**Load-independent flash temperatures of exponential pad summits**

**Result**

A polishing pad touches a flat wafer through isolated rounded summits. It slides slowly at speed V with friction coefficient μ. A summit whose undeformed tip would overlap the wafer plane by w has the peak flash rise

θ₀ = μ V E* w / [2(k_w + k_p)].  (1)

Here E* is the contact modulus, and k_w and k_p are the thermal conductivities of wafer and pad. If the summit heights have an exponential tail of scale s, the peak rises over the contacts are exponentially distributed:

Prob(θ₀ > t) = exp(−t/θ̄), θ̄ = μ V E* s / [2(k_w + k_p)].  (2)

Neither the nominal pressure P nor the summit radius R enters (2). Pressure changes the number of contacts per area, and leaves the distribution of their peak rises unchanged.

**Premises and conventions**

1. Elastic contact. Each summit is a paraboloid of tip radius R, and its contact radius a is small compared with R. Both bodies respond as linear elastic half-spaces, and friction does not alter the normal pressure. The contact modulus is defined by 1/E* = (1 − ν_w²)/E_w + (1 − ν_p²)/E_p, with Young's moduli E and Poisson ratios ν.

2. Heat. All friction work becomes heat at the interface, so the flux released per area is μVp, where p is the local contact pressure. The surfaces outside the contact are adiabatic. Inside it, the two surfaces have equal temperature. The flash rise θ is measured above a background temperature common to both bodies.

3. Slow sliding and steady state. The summit is fixed to the pad and moves over the wafer. With κ_w the thermal diffusivity of the wafer, Va/κ_w ≪ 1. The contact has lasted long enough for the temperature near it to be steady in both bodies, viewed from the summit.

4. Summit population. Contacts do not influence one another elastically or thermally. The number of summits per area higher than z is N exp(−z/s) for all z ≥ 0, where z = 0 is a reference level in the pad. The wafer plane lies at height d ≥ 0. The scale s is small compared with R, and μ, V, E*, k_w and k_p are the same for all contacts.

**Proof**

*Step 1: the pressure integral.* Hertz's pressure for a paraboloid is

p(r) = [2E*/(πR)] √(a² − r²), r ≤ a.  (3)

Both the elastic and the thermal problem need the integral

J(r) = ∫ p dA/ρ,

where ρ is the distance from the field point, at radius r, to the area element dA. Use polar coordinates (ρ, φ) about the field point, with φ measured from the line through the contact centre. Then dA/ρ = dρ dφ. Opposite directions φ and φ + π together form one chord of the contact circle, so φ runs from 0 to π over whole chords.

The chord lies at distance r sin φ from the centre. Its half-length h therefore obeys h² = a² − r² sin²φ. At distance t from the chord's midpoint the square root in (3) is √(h² − t²), and its integral from −h to h is the area of a half-disc, πh²/2. Hence

J(r) = [2E*/(πR)] (π/2) ∫₀^π (a² − r² sin²φ) dφ = (πE*/R)(a² − r²/2).  (4)

*Step 2: the overlap.* By Boussinesq's solution, a normal point force F displaces the surface of a half-space by (1 − ν²)F/(πEρ). Adding the displacements of both bodies gives

u(r) = J(r)/(πE*) = (a² − r²/2)/R.  (5)

Contact requires u(r) = w − r²/(2R). The terms in r² agree, and the constant terms give a² = Rw.

*Step 3: the heat kernel.* A point source of power Q moves in the +x direction at speed V over the adiabatic surface of the wafer. Its steady temperature rise is

θ = [Q/(2πk_wρ)] exp[−V(ρ + ξ)/(2κ_w)],

where ξ is the x coordinate of the field point minus that of the source. Since −ρ ≤ ξ ≤ ρ, and ρ ≤ 2a within the contact, the exponential lies between exp(−2Va/κ_w) and 1. It tends to 1 under premise 3, which leaves Q/(2πk_wρ). In the pad the source is at rest, and the steady kernel is Q/(2πk_pρ).

*Step 4: heat partition.* Let a constant fraction f of the flux enter the wafer at every point of the contact. The two surface rises are then

θ_w(r) = f μV J(r)/(2πk_w), θ_p(r) = (1 − f) μV J(r)/(2πk_p).

They have the same shape, so they agree everywhere in the contact if f/k_w = (1 − f)/k_p, that is, if

f = k_w/(k_w + k_p).  (6)

This is the only steady solution. Suppose a second one existed, and let δθ be the temperature difference between the solutions and δq_w, δq_p the differences in flux into the two bodies. Multiplying Laplace's equation for δθ by k δθ, integrating over each body and adding gives

k_w ∫|∇δθ|² dV_w + k_p ∫|∇δθ|² dV_p = ∫ δθ (δq_w + δq_p) dA,

where dV_w and dV_p are volume elements. The right side vanishes because the total flux is prescribed. So δθ is constant in each body, and since it vanishes far away it is zero.

*Step 5: the flash rise.* Inserting (4), (6) and a² = Rw gives

θ(r) = μV J(r)/[2π(k_w + k_p)] = μVE* [w − r²/(2R)] / [2(k_w + k_p)].  (7)

The maximum is at r = 0 and equals (1). The radius cancels there: at fixed w a blunter summit has a lower pressure, p(0) ∝ R^(−1/2), but a wider contact, a ∝ R^(1/2), and the peak rise depends on their product.

*Step 6: the distribution.* A summit of height z touches if z > d, and its overlap is w = z − d. Among touching summits, the fraction with overlap above w is

N exp[−(d + w)/s] / [N exp(−d/s)] = exp(−w/s).  (8)

The separation d has cancelled. By (1), θ₀ is w times a constant, and θ₀ = θ̄ when w = s. Replacing w/s by t/θ̄ in (8) gives (2). The mean of this exponential distribution is θ̄. ∎

**What the pressure changes**

Integrating (3) over the contact gives the load of one summit, 4E*a³/(3R) = (4/3)E*R^(1/2)w^(3/2). For summits of common radius, its average over the overlap distribution is

F̄ = (4/3)E*R^(1/2) ∫₀^∞ w^(3/2) exp(−w/s) dw/s = √π E* R^(1/2) s^(3/2),  (9)

because the integral equals Γ(5/2)s^(3/2) and Γ(5/2) = 3√π/4. The mean load per contact is thus also independent of P. Force balance P = nF̄ fixes the number n of contacts per area:

n = P/F̄, d = s ln(NF̄/P).  (10)

The premise d ≥ 0 requires P ≤ NF̄. The number of contacts per area with a peak rise above t is

n(t) = (P/F̄) exp(−t/θ̄).  (11)

It grows in proportion to P, although the fraction of contacts above t stays fixed.

**Numerical illustration**

Consider a model of a conditioned polyurethane pad on bulk gallium arsenide, sliding at V = 0.2 m/s. All material and surface parameters are assumed: μ = 0.4, E* = 0.3 GPa, k_w = 50 W/(m K), k_p = 0.2 W/(m K), s = 1 µm, R = 50 µm and N = 100 mm⁻². The results belong to this model.

Equation (2) gives the mean peak rise

θ̄ = μVE*s/[2(k_w + k_p)] = 0.239 K.

By (6), the wafer takes the fraction 0.996 of the heat. The mean load per contact from (9) is 3.76 mN.

Now compare two nominal pressures, using (10) and (11) with the threshold t = 0.5 K:

- At P = 20 kPa, the separation is d = 2.93 µm. There are 5.32 contacts per mm², of which 0.657 per mm² exceed the threshold. The mean peak rise is 0.239 K.
- At P = 40 kPa, the separation is d = 2.24 µm. There are 10.6 contacts per mm², of which 1.31 per mm² exceed the threshold. The mean peak rise is 0.239 K.

The means in this list were obtained by integrating over the summit heights above each separation d. They agree with θ̄ at both pressures, while the number of contacts doubles.

The plot below shows the number n(t) of contacts per area with a peak rise above t, from (11), at P = 20 kPa and P = 40 kPa, with the material and surface parameters and V fixed at the values above. On the logarithmic scale the two lines are parallel: doubling the pressure doubles the count at every threshold, while the common slope, set by θ̄, shows that the distribution of peak rises is unchanged.

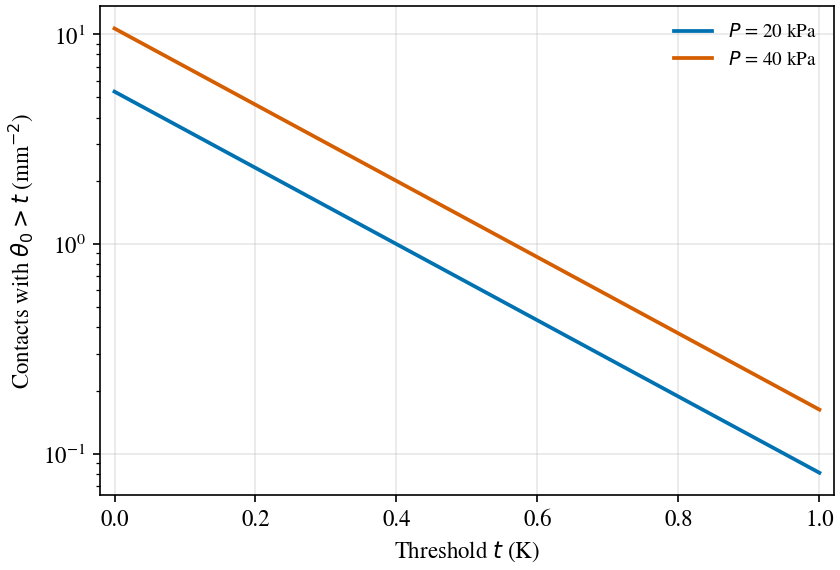

The slow-sliding premise can be checked at w = s, where a = 7.07 µm. With an assumed wafer diffusivity κ_w = 0.00003 m²/s, the exponential of step 3 lies between 0.910 and 1 throughout the contact. Replacing it by 1 gives the slow-sliding value used here.